Acoustic phonon mobility in a thin fin: the two-mode model

Result: with only the lowest subband of a square well of thickness W, elastic acoustic scattering gives μ ∝ W/T. Two strain patterns across the fin are enough to obtain the full rate.

Premises
• Electrons move freely in the plane of the fin (area A), with one isotropic mass m and one valley. Across it, hard walls give ψ(z) = √(2/W) sin(πz/W) for 0 < z < W.
• The potential is DΔ, where D is the deformation potential and Δ the dilatation.
• The elastic medium is isotropic and continues unchanged beyond the walls. Its longitudinal modulus is C = ρs², with density ρ and longitudinal sound speed s.
• Phonons are classical (equipartition), and their energy is neglected in energy conservation. Scattering is treated by Fermi's golden rule, conserves spin and stays in the subband.

Step 1: find the patterns that couple
The electron density across the fin is

ψ² = (1/W)[1 − cos(2πz/W)].

Take the orthonormal patterns f₀ = 1/√W and fₙ = √(2/W) cos(nπz/W), n ≥ 1. The overlaps gₙ = ∫ψ²fₙ dz are

g₀ = 1/√W, g₂ = −1/√(2W), all others zero.

Hence g₀² + g₂² = 1/W + 1/(2W) = 3/(2W). The uniform pattern supplies 2/3 of the scattering and the cosine pattern 1/3.

Step 1 splits the electron density into two parts, plotted here across the fin as Wψ² against z/W, a form that holds for any thickness. The cosine part cancels the uniform part at the walls and doubles it at the centre, so the two add up to the full density.

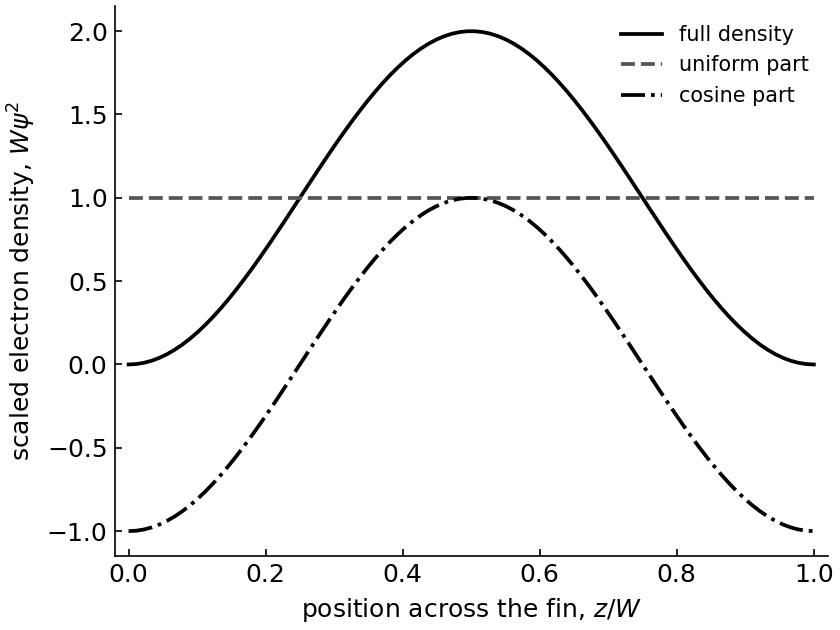

Step 2: add temperature
The longitudinal strain energy is ½C∫Δ² d³r. Each normalised pattern, with a plane wave in the fin plane, therefore has mean square amplitude k_BT/C, and different patterns are uncorrelated. The squared matrix element between in-plane states is

⟨|M|²⟩ = (D²k_BT/(CA)) · 3/(2W).

Step 3: count final states
For one spin, the density of states is Am/(2πħ²). Multiplying by 2π/ħ and ⟨|M|²⟩ gives

1/τ = 3mD²k_BT/(2Wħ³ρs²).

⟨|M|²⟩ does not depend on angle, so the factor 1 − cos θ averages to 1 and τ is also the momentum relaxation time. It does not depend on energy either, so

μ = eτ/m = 2eħ³ρs²W/(3m²D²k_BT).

Numbers for a model silicon fin
Take W = 6 nm and T = 100 K, with assumed m = 0.2 mₑ and assumed D = 10 eV. For ρs² the isotropic model uses C₁₁ = 165.64 GPa of silicon (compiled value, Oses 2018).

Uniform pattern: rate 5.54 × 10¹¹ s⁻¹
Cosine pattern: rate 2.77 × 10¹¹ s⁻¹
Sum: 1/τ = 8.31 × 10¹¹ s⁻¹, so τ = 1.20 × 10⁻¹² s
Mobility: μ = 1.06 × 10⁴ cm²/(V s)
Mobility at twice the thickness: 2.12 × 10⁴ cm²/(V s)

These are results of the model, since they rest on the assumed m and D.

Comparison with the general statement
The general calculation sums over all phonon wavevectors q across the fin. With x = qW/2, the overlap of ψ² with a plane wave has magnitude

|I(q)| = |π² sin x / [x(π² − x²)]|.

Parseval's theorem then gives

∫|I(q)|² dq/(2π) = ∫ψ⁴ dz = 3/(2W),

with q running from −∞ to ∞. For this fin, numerical integration gives 0.2500 nm⁻¹ and the two patterns give 0.2500 nm⁻¹. The two descriptions agree because ψ² is exactly a combination of f₀ and f₂. Both squared overlaps scale as 1/W and the mean square thermal strain as T, so at fixed m, D and ρs² the mobility scales as W/T.